Leading edge of a horizontal silicon ribbon: how fast the facet lets me pull

The fastest steady pull of a faceted ribbon edge is the facet's greatest normal speed divided by the sine of its angle to the melt surface. I reduce the ribbon to one moving coordinate, solve its motion in closed form, and then ask which parts of the answer survive a change of temperature profile.

Conventions and premises

The ribbon moves along +x at speed V over a flat melt surface. Depth y is counted downward from that surface. The leading edge is the line where crystal, melt and surface meet; its laboratory coordinate is X. The crystal lies downstream, at x > X.

A single flat facet runs from the edge down into the melt. Its angle to the surface, measured through the crystal wedge, is θ, with 0 < θ ≤ 90°. The facet grows into the melt at normal speed v relative to the crystal.

The edge undercooling ΔT is the melting temperature minus the temperature at the edge. I take linear kinetics, v = b ΔT, with constant b > 0, and let this edge value set the normal speed of the whole facet, so that the facet stays flat. The undercooling is a prescribed function of X, with an upper bound ΔTₘ.

For the silicon edge I set ΔTₘ = 5 K. The kinetic coefficient is an assumed model parameter, b = 0.1 mm/(s K). The speeds below are therefore results of this model.

The angle

I choose a ribbon with a (001) top face, pulled along [110], and take the leading facet to be a {111} plane. In a cubic crystal the angle between two planes is the angle between their normals:

cos θ = (0·1 + 0·1 + 1·1)/(1·√3) = 1/√3,
sin θ = √(1 − 1/3) = √(2/3).

This gives θ = 54.7°. The line shared by (111) and (001) runs along [1 −1 0], perpendicular to the pull, so the x–y section shows the full angle θ.

From facet speed to edge speed

At one instant the facet is the line

−(x − X) sin θ + y cos θ = 0.

The unit normal pointing into the melt is n = (−sin θ, cos θ). During a short time dt, growth moves the line outward by v dt:

−(x − X) sin θ + y cos θ = v dt.

At the surface, y = 0, the new edge lies at x = X − v dt/sin θ. Growth thus carries the edge upstream by v dt/sin θ, while the pull carries it downstream by V dt. Together:

dX/dt = V − v/sin θ = V − b ΔT(X)/sin θ.   (1)

A steady edge has dX/dt = 0, hence

V = b ΔT/sin θ.   (2)

Since b/sin θ is positive, the right side increases with ΔT. The bound on the undercooling becomes a bound on the steady pull speed:

Vₘ = b ΔTₘ/sin θ.   (3)

With the numbers above, the facet's greatest normal speed is 0.500 mm/s and Vₘ = 0.612 mm/s.

I check the sine with a volume balance. Let the full ribbon thickness h form on this facet. Per unit width, the facet has area h/sin θ and produces crystal volume at the rate v h/sin θ. The ribbon carries away V h. Equating the two returns V = v/sin θ. Had I put the sine in the numerator, the ribbon would carry away a fraction sin²θ = 2/3 of the crystal being made, and the edge could not be steady.

The one-coordinate model

Now I need an undercooling profile simple enough to solve. I take a ramp followed by a plateau:

ΔT(X) = ΔTₘ X/L for 0 ≤ X ≤ L,
ΔT(X) = ΔTₘ for X > L.

The ramp length is assumed, L = 2 mm. The edge starts at X = 0, where the undercooling is zero. On the ramp, equation (1) reads

dX/dt = V − Vₘ X/L.

This is a linear equation, and its solution with X(0) = 0 is

X(t) = (L V/Vₘ) [1 − exp(−Vₘ t/L)].   (4)

Differentiating (4) gives V exp(−Vₘ t/L), which is also what the right side of the equation becomes when (4) is inserted.

Three cases follow.

1. V < Vₘ. The edge approaches Xₛ = L V/Vₘ, which lies on the ramp. A small displacement decays as exp(−t/τ), with τ = L/Vₘ = 3.27 s. If the edge is carried too far downstream, it meets a larger undercooling and grows back.

2. V = Vₘ. The edge approaches X = L. Every point of the plateau is also stationary, so a displacement onto the plateau is not restored.

3. V > Vₘ. The edge reaches the end of the ramp after a finite time. Setting X = L in (4) gives

t_L = (L/Vₘ) ln[V/(V − Vₘ)].   (5)

After that the undercooling has no more to give, and

X(t) = L + (V − Vₘ)(t − t_L).   (6)

The edge then recedes downstream at the constant speed V − Vₘ.

Three pull speeds

I read the required undercooling from (2), ΔT = V sin θ/b, and the steady position from Xₛ = L V/Vₘ.

V = 0.3 mm/s: required ΔT = 2.45 K; steady edge at 0.980 mm.

V = 0.5 mm/s: required ΔT = 4.08 K; steady edge at 1.63 mm.

V = 0.7 mm/s: required ΔT = 5.72 K, which exceeds the available 5 K; no steady edge.

In the third run the edge leaves the ramp after 6.79 s and then recedes at 0.0876 mm/s. At t = 60 s it is at X = 6.66 mm.

Comparison with the general statement

The ramp was my choice, so I want to know what depends on it. Let ΔT(X) be any continuous profile with 0 ≤ ΔT ≤ ΔTₘ. Equation (1) gives

dX/dt ≥ V − Vₘ.

For V > Vₘ the right side is positive, and no steady edge exists whatever the shape of the profile. The ramp model turns this inequality into an equality on its plateau.

For the converse, let the profile start from zero and come arbitrarily close to ΔTₘ. Any V between 0 and Vₘ requires an undercooling between 0 and ΔTₘ. By the intermediate value theorem the profile takes that value somewhere, and a steady position exists there. It is linearly stable if the undercooling has a positive slope in X at that position, because a small displacement δX obeys

d(δX)/dt = −(b/sin θ)(dΔT/dX) δX.

So Vₘ contains neither L nor the profile's shape. The steady position and the response time contain both.

A second profile makes the difference concrete:

ΔT(X) = ΔTₘ [1 − exp(−X/L)].

It has the same bound, but approaches it without reaching it at finite X. For V < Vₘ, equation (1) gives the steady position

Xₛ = −L ln(1 − V/Vₘ)   (7)

and the relaxation time

τₑ = L/(Vₘ − V).   (8)

At V = 0.5 mm/s, with the same assumed L, the edge sits at 3.39 mm instead of 1.63 mm. Its relaxation time is 17.8 s instead of 3.27 s. As V approaches Vₘ from below, both (7) and (8) diverge, whereas the ramp keeps Xₛ ≤ L and a fixed τ.

At V = Vₘ the exponential profile leaves dX/dt = Vₘ exp(−X/L). Starting from X = 0, this integrates to

X(t) = L ln(1 + Vₘ t/L).   (9)

The edge slows down but has no finite resting place. The ramp does have one at the same speed. For the exponential profile Vₘ is therefore a least upper bound on the steady speeds; for the ramp it is a speed that the edge can hold.

Above the limit I substitute u = exp(X/L), which makes the equation linear:

du/dt = [(V − Vₘ)u + Vₘ]/L, u(0) = 1.

The solution is

X(t) = L ln{[V exp((V − Vₘ)t/L) − Vₘ]/(V − Vₘ)}.   (10)

At late times X grows without bound, the term Vₘ exp(−X/L) in dX/dt vanishes, and the speed tends to V − Vₘ. That is the plateau speed of the ramp model. At V = 0.7 mm/s and t = 60 s, equation (10) puts the edge at 9.28 mm. It is farther downstream than the ramp result because 1 − exp(−X/L) is smaller than both X/L and 1 for X > 0: at each position the exponential profile supplies less undercooling.

Above Vₘ the edge recedes with either profile, whereas below Vₘ it approaches a steady position. The plot shows this as X(t) from X = 0 at pull speeds of 0.5 and 0.7 mm/s, with ΔTₘ = 5 K, b = 0.1 mm/(s K) and L = 2 mm held fixed. At the lower speed the two curves level off at different positions; at the higher speed both keep rising, and their late slopes agree.

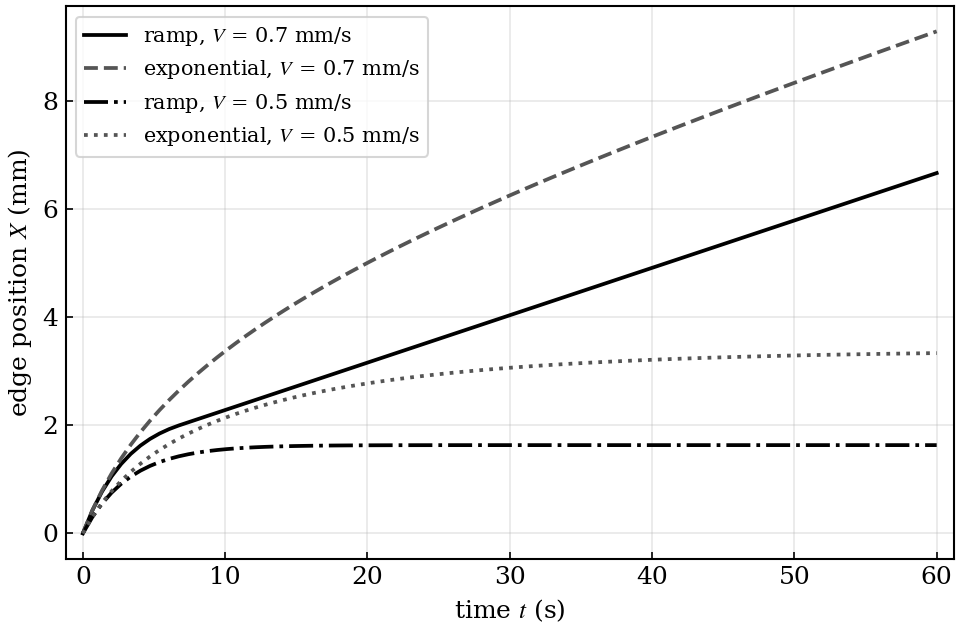

What a small miscut does

The formula also tells me how the limit responds to the orientation of the top face. I rotate the top face about the facet's trace, keeping the same {111} facet, b and ΔTₘ. The angle becomes θ ± δ, and

Vₘ(θ ± δ)/Vₘ(θ) = sin θ/sin(θ ± δ).

For δ = 2°, the smaller angle raises the limit by 2.59 percent, to 0.628 mm/s. The larger angle lowers it by 2.35 percent, to 0.598 mm/s. A shallower facet lets the edge travel farther along the surface for the same normal growth.

Result for my notes

For a flat leading facet with linear kinetics governed by the edge undercooling, steady pulling requires V ≤ b ΔTₘ/sin θ. With 5 K available, the assumed b and the (001)/{111} geometry, the model's limit is 0.612 mm/s. The ramp attains this limit, the exponential profile approaches it from below, and above it the edge recedes in both.